\section*{Satellite from a one-pole self-energy}

I calculate the spectrum for removing an electron from a deep level that couples to a plasmon, and I do it twice for the same Hamiltonian. The first route solves the Dyson equation with the second-order self-energy, which has a single pole. The second diagonalises the Hamiltonian with no expansion in the coupling; I call its result the full solution. The quantities I compare are the positions and weights of the lines, and in particular the distance from the main line to its satellite.

\subsection*{Premises and conventions}

I set $\hbar=1$, so that frequencies are energies, and I measure energies from the chemical potential. My premises are these.
\begin{enumerate}
\item There is one fermion orbital, with annihilation operator $c$ and energy $\varepsilon$. It has no hopping to other orbitals and no decay channel, and I carry no spin index.
\item There is one boson mode, the plasmon, with annihilation operator $b$ and energy $\omega_0>0$. It has no damping.
\item The plasmon coordinate $b+b^\dagger$ couples linearly, with a constant $g>0$, to the hole occupation $cc^\dagger=1-c^\dagger c$.
\item The temperature is zero, and the level is deep: $\varepsilon<-g^2/\omega_0$.
\end{enumerate}
The Hamiltonian and its dimensionless coupling are then
\begin{equation}
H=\varepsilon\,c^\dagger c+\omega_0\,b^\dagger b+g\,cc^\dagger\,(b+b^\dagger),
\qquad a=\frac{g^2}{\omega_0^2}.
\label{eq:H}
\end{equation}
Since $H$ commutes with $c^\dagger c$, I can treat the two occupations separately. I write $|n\rangle$ for the state with $n$ quanta of $b$. With the level filled, the coupling term vanishes and $H=\varepsilon+\omega_0 b^\dagger b$. The lowest state of this sector, $|\Phi\rangle$, has the plasmon in $|0\rangle$ and energy $\varepsilon$. With the level empty, $H$ acts on the plasmon as
\begin{equation}
K=\omega_0\,b^\dagger b+g\,(b+b^\dagger).
\label{eq:K}
\end{equation}
I show below that the lowest eigenvalue of $K$ is $-g^2/\omega_0$. Premise 4 therefore makes $|\Phi\rangle$ the ground state.

\subsection*{The hole propagator as a resolvent}

I use the time-ordered Green's function $G(t)=-i\langle\Phi|T\,c(t)\,c^\dagger(0)|\Phi\rangle$, with $c(t)=e^{iHt}c\,e^{-iHt}$. For $t>0$ it vanishes, because $c^\dagger|\Phi\rangle=0$. For $t<0$ the time ordering exchanges two fermion operators and gives a minus sign. The state $c|\Phi\rangle$ has an empty level and no plasmon, so it evolves under $K$:
\begin{equation}
G(t)=i\,\theta(-t)\,e^{-i\varepsilon t}\,\langle 0|e^{iKt}|0\rangle .
\end{equation}
I define $G(\omega)=\int dt\,e^{i\omega t}G(t)$ with a convergence factor $e^{-\eta|t|}$, $\eta\to0^+$, and abbreviate
\begin{equation}
x=\omega-\varepsilon,\qquad z=x-i\eta .
\end{equation}
The integral over negative times gives
\begin{equation}
G(\omega)=i\int_{-\infty}^{0}dt\,\langle0|e^{i(z+K)t}|0\rangle
=\langle0|(z+K)^{-1}|0\rangle .
\label{eq:res}
\end{equation}
The poles of this hole propagator lie above the real axis, so the positive spectral function is $A=\pi^{-1}\,\mathrm{Im}\,G$. With the eigenvalues $E_n$ and normalised eigenvectors $|\psi_n\rangle$ of $K$,
\begin{equation}
A(\omega)=\sum_n|\langle\psi_n|0\rangle|^2\,\delta(x+E_n).
\label{eq:A}
\end{equation}
In this convention a more highly excited final state appears at lower $\omega$, that is, at larger binding energy. I call the line of highest $\omega$ the main line and every line below it a satellite.

\subsection*{The self-energy}

At $g=0$, Eq.~\eqref{eq:res} gives $G_0=1/z$. I define the self-energy by the Dyson equation,
\begin{equation}
G=G_0+G_0\,\Sigma\,G,\qquad\text{or}\qquad G=\frac{1}{z-\Sigma}.
\label{eq:dyson}
\end{equation}
To find $\Sigma$ I use the fact that $K$ is tridiagonal in the number basis, with $\langle n|K|n\rangle=n\omega_0$ and $\langle n-1|K|n\rangle=g\sqrt n$. Let $u_n=\langle n|(z+K)^{-1}|0\rangle$, so that $u_0=G$. The rows of $(z+K)u=|0\rangle$ read
\begin{equation}
\begin{aligned}
z\,u_0+g\,u_1&=1,\\
g\sqrt n\,u_{n-1}+(z+n\omega_0)\,u_n+g\sqrt{n+1}\,u_{n+1}&=0\qquad(n\ge1).
\end{aligned}
\label{eq:rows}
\end{equation}
For $\eta>0$ no $u_n$ is zero. If one were, the components beyond it would either form an eigenvector of a Hermitian block of $K$ with the non-real eigenvalue $-z$, which is impossible, or all vanish, and then the rows would force $u=0$, in conflict with the first row. I may therefore introduce the ratios $\rho_n=-g\sqrt n\,u_n/u_{n-1}$. The first row becomes $G\,(z-\rho_1)=1$, which identifies $\Sigma=\rho_1$. Dividing row $n$ by $u_n$ gives
\begin{equation}
\rho_n=\frac{n\,g^2}{z+n\omega_0-\rho_{n+1}},
\end{equation}
and iteration produces a continued fraction:
\begin{equation}
\Sigma=\cfrac{g^2}{z+\omega_0-\cfrac{2g^2}{z+2\omega_0-\cfrac{3g^2}{z+3\omega_0-\cdots}}}\;.
\label{eq:cf}
\end{equation}
At fixed non-real $z$ each $\rho_n$ starts at order $g^2$, so
\begin{equation}
\Sigma=\frac{g^2}{z+\omega_0}+\frac{2g^4}{(z+\omega_0)^2(z+2\omega_0)}+O(g^6).
\label{eq:exp}
\end{equation}
The one-pole approximation consists in keeping the first term,
\begin{equation}
\Sigma^{(2)}(\omega)=\frac{g^2}{\omega-\varepsilon+\omega_0-i\eta}.
\label{eq:sig2}
\end{equation}
It amounts to setting $\rho_2=0$. By Eq.~\eqref{eq:rows} this is the same as discarding all states with two or more plasmons, that is, replacing $K$ by
\begin{equation}
K_2=\begin{pmatrix}0&g\\ g&\omega_0\end{pmatrix}.
\label{eq:K2}
\end{equation}

Equation~\eqref{eq:sig2} is also the $GW$ self-energy of the model, evaluated with $G_0$ and the free plasmon. The time-ordered propagator of $b+b^\dagger$ is $-i\,e^{-i\omega_0|t|}$. Its Fourier transform, multiplied by $g^2$, is the interaction carried by the plasmon:
\begin{equation}
W(\nu)=g^2\left[\frac{1}{\nu-\omega_0+i\eta}-\frac{1}{\nu+\omega_0-i\eta}\right].
\end{equation}
The tadpole term is proportional to $\langle\Phi|cc^\dagger|\Phi\rangle=0$. In the exchange term the product $G_0(\omega+\nu)W(\nu)$ falls as $\nu^{-3}$ and has one pole in the lower half plane, at $\nu=\omega_0-i\eta$. Closing the contour there, clockwise, I get
\begin{equation}
i\int_{-\infty}^{\infty}\frac{d\nu}{2\pi}\,G_0(\omega+\nu)\,W(\nu)
=\frac{i}{2\pi}\,(-2\pi i)\,\frac{g^2}{x+\omega_0-2i\eta},
\end{equation}
which is Eq.~\eqref{eq:sig2} as $\eta\to0^+$.

\subsection*{Roots and weights of the Dyson equation}

I insert $\Sigma^{(2)}$ in Eq.~\eqref{eq:dyson} and keep its whole frequency dependence. The resulting propagator is
\begin{equation}
G_D=\frac{1}{z-g^2/(z+\omega_0)}=\frac{z+\omega_0}{z^2+\omega_0z-g^2}.
\label{eq:GD}
\end{equation}
Its poles solve $x=g^2/(x+\omega_0)$, or
\begin{equation}
x^2+\omega_0x-g^2=0 .
\label{eq:quad}
\end{equation}
The two roots are
\begin{equation}
\omega_\pm=\varepsilon+x_\pm,\qquad
x_\pm=\frac{-\omega_0\pm R}{2},\qquad
R=\sqrt{\omega_0^2+4g^2}=\omega_0\sqrt{1+4a}.
\label{eq:roots}
\end{equation}
The denominator of Eq.~\eqref{eq:GD} factorises as $(z-x_+)(z-x_-)$, and $x_+-x_-=R$. Since $x_\pm+\omega_0=(\omega_0\pm R)/2$, the residues are
\begin{equation}
Z_\pm=\frac{x_\pm+\omega_0}{\pm R}=\frac12\left(1\pm\frac{\omega_0}{R}\right).
\label{eq:Z}
\end{equation}
Both are positive and they add up to one, so the spectrum is
\begin{equation}
A_D(\omega)=Z_+\,\delta(x-x_+)+Z_-\,\delta(x-x_-).
\end{equation}
Expanding $z-\Sigma^{(2)}$ to first order about a root gives the same residues in the form of renormalisation factors,
\begin{equation}
Z_\pm=\left[1-\frac{\partial\Sigma^{(2)}}{\partial\omega}\right]^{-1}_{\omega_\pm}
=\left[1+\frac{g^2}{(x_\pm+\omega_0)^2}\right]^{-1}.
\label{eq:Zd}
\end{equation}

As $g\to0$, $x_+\to0$ and $Z_+\to1$, so the upper root is the quasiparticle and forms the main line. The lower root is the single satellite. It does not sit at the pole $x=-\omega_0$ of the self-energy, where Eq.~\eqref{eq:GD} has a zero. The sum of the roots of Eq.~\eqref{eq:quad} is $-\omega_0$, and $x_+>0$, so
\begin{equation}
x_-=-\omega_0-x_+,\qquad R=\omega_0+2x_+>\omega_0 .
\label{eq:repel}
\end{equation}
The two eigenvalues of $K_2$ repel each other: the main line moves up by $x_+$, the satellite moves down by the same amount, and their distance exceeds the plasmon energy by twice that shift.

\subsection*{The full solution}

I now diagonalise $K$ itself. With $\lambda=g/\omega_0$, so that $\lambda^2=a$, I define $B=b+\lambda$. A shift by a number leaves the commutator unchanged, $[B,B^\dagger]=1$. Completing the square in Eq.~\eqref{eq:K} gives
\begin{equation}
K=\omega_0\,B^\dagger B-\frac{g^2}{\omega_0}.
\end{equation}
This is an oscillator of unchanged frequency, with
\begin{equation}
E_n=(n-a)\,\omega_0,\qquad
|\psi_n\rangle=\frac{(B^\dagger)^n}{\sqrt{n!}}\,|\psi_0\rangle,\qquad
B|\psi_0\rangle=0 .
\end{equation}
In particular $E_0=-g^2/\omega_0$, the value I used to identify the ground state.

For the weights I need the overlaps with $|0\rangle$. From $b|0\rangle=0$ it follows that $B|0\rangle=\lambda|0\rangle$, and hence
\begin{equation}
\langle\psi_n|0\rangle=\frac{\langle\psi_0|B^n|0\rangle}{\sqrt{n!}}
=\frac{\lambda^n}{\sqrt{n!}}\,\langle\psi_0|0\rangle .
\end{equation}
The $|\psi_n\rangle$ are complete, so the squared overlaps sum to one. This requires $e^{a}\,|\langle\psi_0|0\rangle|^2=1$. Equation~\eqref{eq:A} becomes
\begin{equation}
A(\omega)=\sum_{n=0}^{\infty}P_n\,\delta(x-x_n),\qquad
x_n=(a-n)\,\omega_0,\qquad
P_n=e^{-a}\,\frac{a^n}{n!}.
\label{eq:poisson}
\end{equation}
The weights form a Poisson distribution with mean $a$. The main line is $n=0$, and below it lies an infinite series of satellites. Every line is shifted upward from its uncoupled position $-n\omega_0$ by the same amount $a\omega_0$, so the spacing is $\omega_0$ whatever the coupling.

\subsection*{Comparison of the two spectra}

Three inequalities hold for every $g>0$. First, $x_+>0$ in the relation $x_+=g^2/(x_++\omega_0)$ gives
\begin{equation}
0<x_+<\frac{g^2}{\omega_0}=x_0 ,
\label{eq:in1}
\end{equation}
so the Dyson solution underestimates the shift of the main line. Second, Eq.~\eqref{eq:repel} gives
\begin{equation}
x_-<-\omega_0<-\omega_0+a\omega_0=x_1 ,
\label{eq:in2}
\end{equation}
so its satellite is displaced from $-\omega_0$ in the direction opposite to that of the first Poisson satellite. Third, Eq.~\eqref{eq:Zd} with $x_+>0$, together with $e^a>1+a$, gives
\begin{equation}
Z_+>\frac{1}{1+a}>e^{-a}=P_0 .
\label{eq:in3}
\end{equation}
The Dyson main line is thus too strong. As both spectra have unit weight, the single satellite carries less than the Poisson satellites together.

To see at which order the differences start, I expand $\sqrt{1+4a}=1+2a-2a^2+O(a^3)$ and its reciprocal for $a\to0$. Omitting terms of order $a^3$,
\begin{equation}
\begin{aligned}
x_+/\omega_0&=a-a^2, &\qquad x_0/\omega_0&=a,\\
x_-/\omega_0&=-1-a+a^2, & x_1/\omega_0&=-1+a,\\
Z_+&=1-a+3a^2, & P_0&=1-a+\tfrac12a^2,\\
Z_-&=a-3a^2, & P_1&=a-a^2 .
\end{aligned}
\end{equation}
The position of the main line and both weights agree to first order in $a$. The position of the satellite is already wrong at first order, by $-2a\omega_0$. This is consistent with a self-energy that is correct to order $g^2$: the satellite has a weight of order $a$, so an error of order $a$ in its position changes $G$, at fixed non-real $z$, at order $a^2$.

\subsection*{The moments fix the distance $R$}

By Eq.~\eqref{eq:A}, the moments of the spectrum about $\varepsilon$ are
\begin{equation}
M_k=\int d\omega\,x^kA(\omega)=\langle0|(-K)^k|0\rangle .
\end{equation}
Up to $k=4$ they are scalar products among $|0\rangle$ and the two vectors
\begin{equation}
K|0\rangle=g|1\rangle,\qquad
K^2|0\rangle=g^2|0\rangle+g\omega_0|1\rangle+\sqrt2\,g^2|2\rangle .
\end{equation}
For the Dyson spectrum I replace $K$ by $K_2$, which removes the term in $|2\rangle$ and leaves the others. That term first contributes to the squared norm of $K^2|0\rangle$, which is $M_4$. The two spectra therefore share
\begin{equation}
M_0=1,\qquad M_1=0,\qquad M_2=g^2,\qquad M_3=-g^2\omega_0,
\label{eq:mom}
\end{equation}
while their fourth moments differ:
\begin{equation}
M_4=g^2\omega_0^2+3g^4,\qquad M_4^{D}=g^2\omega_0^2+g^4 .
\label{eq:M4}
\end{equation}

The converse holds as well. Take any spectrum of two lines with the moments \eqref{eq:mom}, and let its positions be the roots of $x^2+px+q$. This polynomial vanishes on both lines, so its integral over the spectrum is zero, and so is the integral of $x$ times the polynomial:
\begin{equation}
M_2+pM_1+qM_0=0,\qquad M_3+pM_2+qM_1=0 .
\end{equation}
The first condition gives $q=-g^2$ and the second $p=\omega_0$, which reproduces Eq.~\eqref{eq:quad}. The conditions on $M_0$ and $M_1$ then give $Z_\pm=\mp x_\mp/R$, which is Eq.~\eqref{eq:Z}. So $A_D$ is the unique two-line spectrum with these four moments. No spectrum consisting of a main line and one satellite at the distance $\omega_0$ can have all four right.

\subsection*{The term that restores the spacing}

I go one level deeper in Eq.~\eqref{eq:cf} by setting $\rho_3=0$. This keeps the two-plasmon state and includes the $g^4$ term of Eq.~\eqref{eq:exp}. With $y=x/\omega_0$, the condition $x=\Sigma$ becomes the cubic
\begin{equation}
y\,\bigl[(y+1)(y+2)-2a\bigr]-a\,(y+2)=0 .
\label{eq:cubic}
\end{equation}
At $a=0$ its roots $0$, $-1$ and $-2$ are simple, so each has a power series in $a$. For the main line I put $y=sa$. The terms of first order give $2s-2=0$, so $s=1$ as before. For the first satellite I put $y=-1+sa$, and the terms of first order give
\begin{equation}
-(s-2)-1=0,\qquad s=1 .
\end{equation}
The $2$ in the bracket comes from the term $-2a$, the coupling between the one-plasmon and two-plasmon states. Without it I recover $s=-1$, the one-pole result. The zero-plasmon state thus pushes the satellite down by $a\omega_0$, and the two-plasmon state pushes it up by $2a\omega_0$. The net shift equals that of the main line, and the spacing is $\omega_0[1+O(a^2)]$. The first-order excess $2a\omega_0$ in $R$ is the missing repulsion from the two-plasmon state.

\subsection*{Numerical illustration: a model Al 2s level}

I model the 2s level of aluminium with an assumed plasmon energy $\omega_0=15$~eV and an assumed coupling $g=10$~eV. The numbers that follow belong to this model, under premises 1 to 4. I quote positions relative to $\varepsilon$, so its value does not enter. The coupling parameter is $a=0.444$, and Eq.~\eqref{eq:roots} gives $R=25.0$~eV. Equations~\eqref{eq:roots}, \eqref{eq:Z} and \eqref{eq:poisson} give these lines:

\begin{center}
\begin{tabular}{lrrr}
\hline
Line & $\omega-\varepsilon$ (eV) & Below main line (eV) & Weight\\
\hline
Dyson, main line & $5.00$ & $0$ & $0.800$\\
Dyson, satellite & $-20.00$ & $25.0$ & $0.200$\\
\hline
Full, $n=0$ & $6.67$ & $0$ & $0.641$\\
Full, $n=1$ & $-8.33$ & $15.0$ & $0.285$\\
Full, $n=2$ & $-23.33$ & $30.0$ & $0.063$\\
Full, $n=3$ & $-38.33$ & $45.0$ & $0.009$\\
\hline
\end{tabular}
\end{center}

The lines with $n\ge4$ hold the remaining weight, $0.0011$. The entries obey the inequalities \eqref{eq:in1}--\eqref{eq:in3}. The Dyson main line lies $1.67$~eV below that of the full solution. The Dyson satellite lies $11.67$~eV below the first Poisson satellite, and is closer to the line $n=2$ than to the line $n=1$. Its weight is $0.200$, against $0.359$ for the Poisson satellites together. The moments agree through $M_3$, and Eq.~\eqref{eq:M4} gives $M_4^D/M_4=0.619$.

The distance from the main line to the first satellite is $25.0$~eV with the one-pole self-energy. It falls to $18.4$~eV with the two upper roots of the cubic \eqref{eq:cubic}, and in the full solution it is the plasmon energy, $15$~eV.

The one-pole distance $R$ leaves the plasmon energy linearly in $a$, while the distance from the cubic starts with zero slope and departs only at order $a^2$. The figure shows both against $a$ at fixed $\omega_0=15$~eV, together with the constant spacing of the full solution. At the coupling of the model level, $a=0.444$, marked by the vertical line, the two-plasmon state removes much of the excess but not all of it.

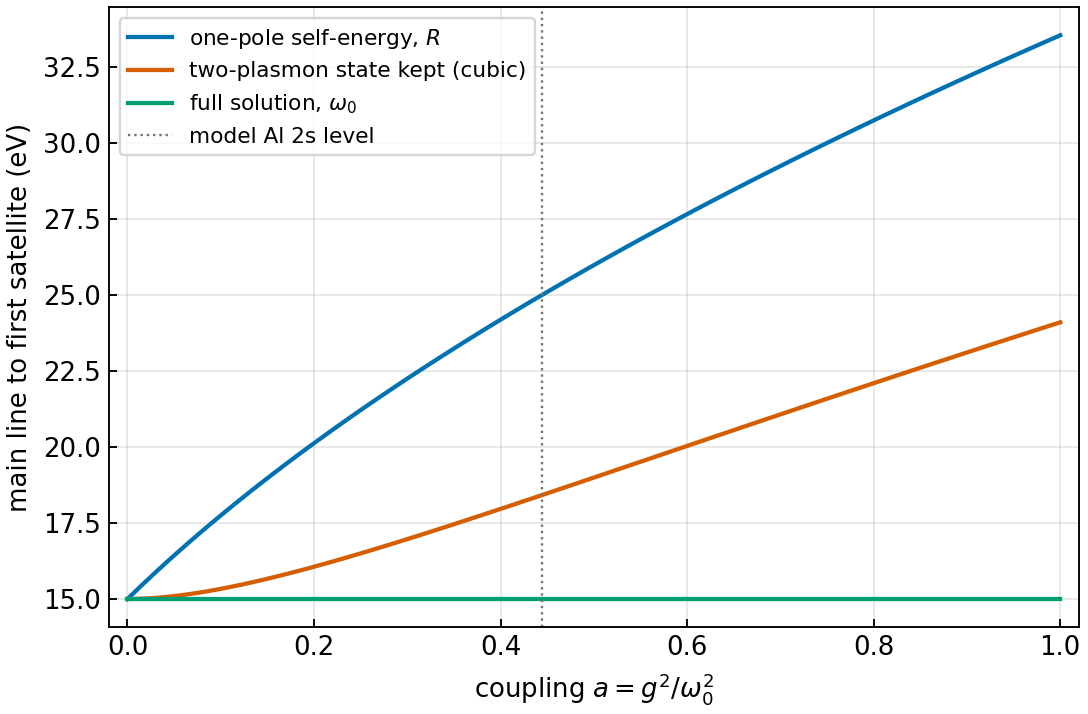

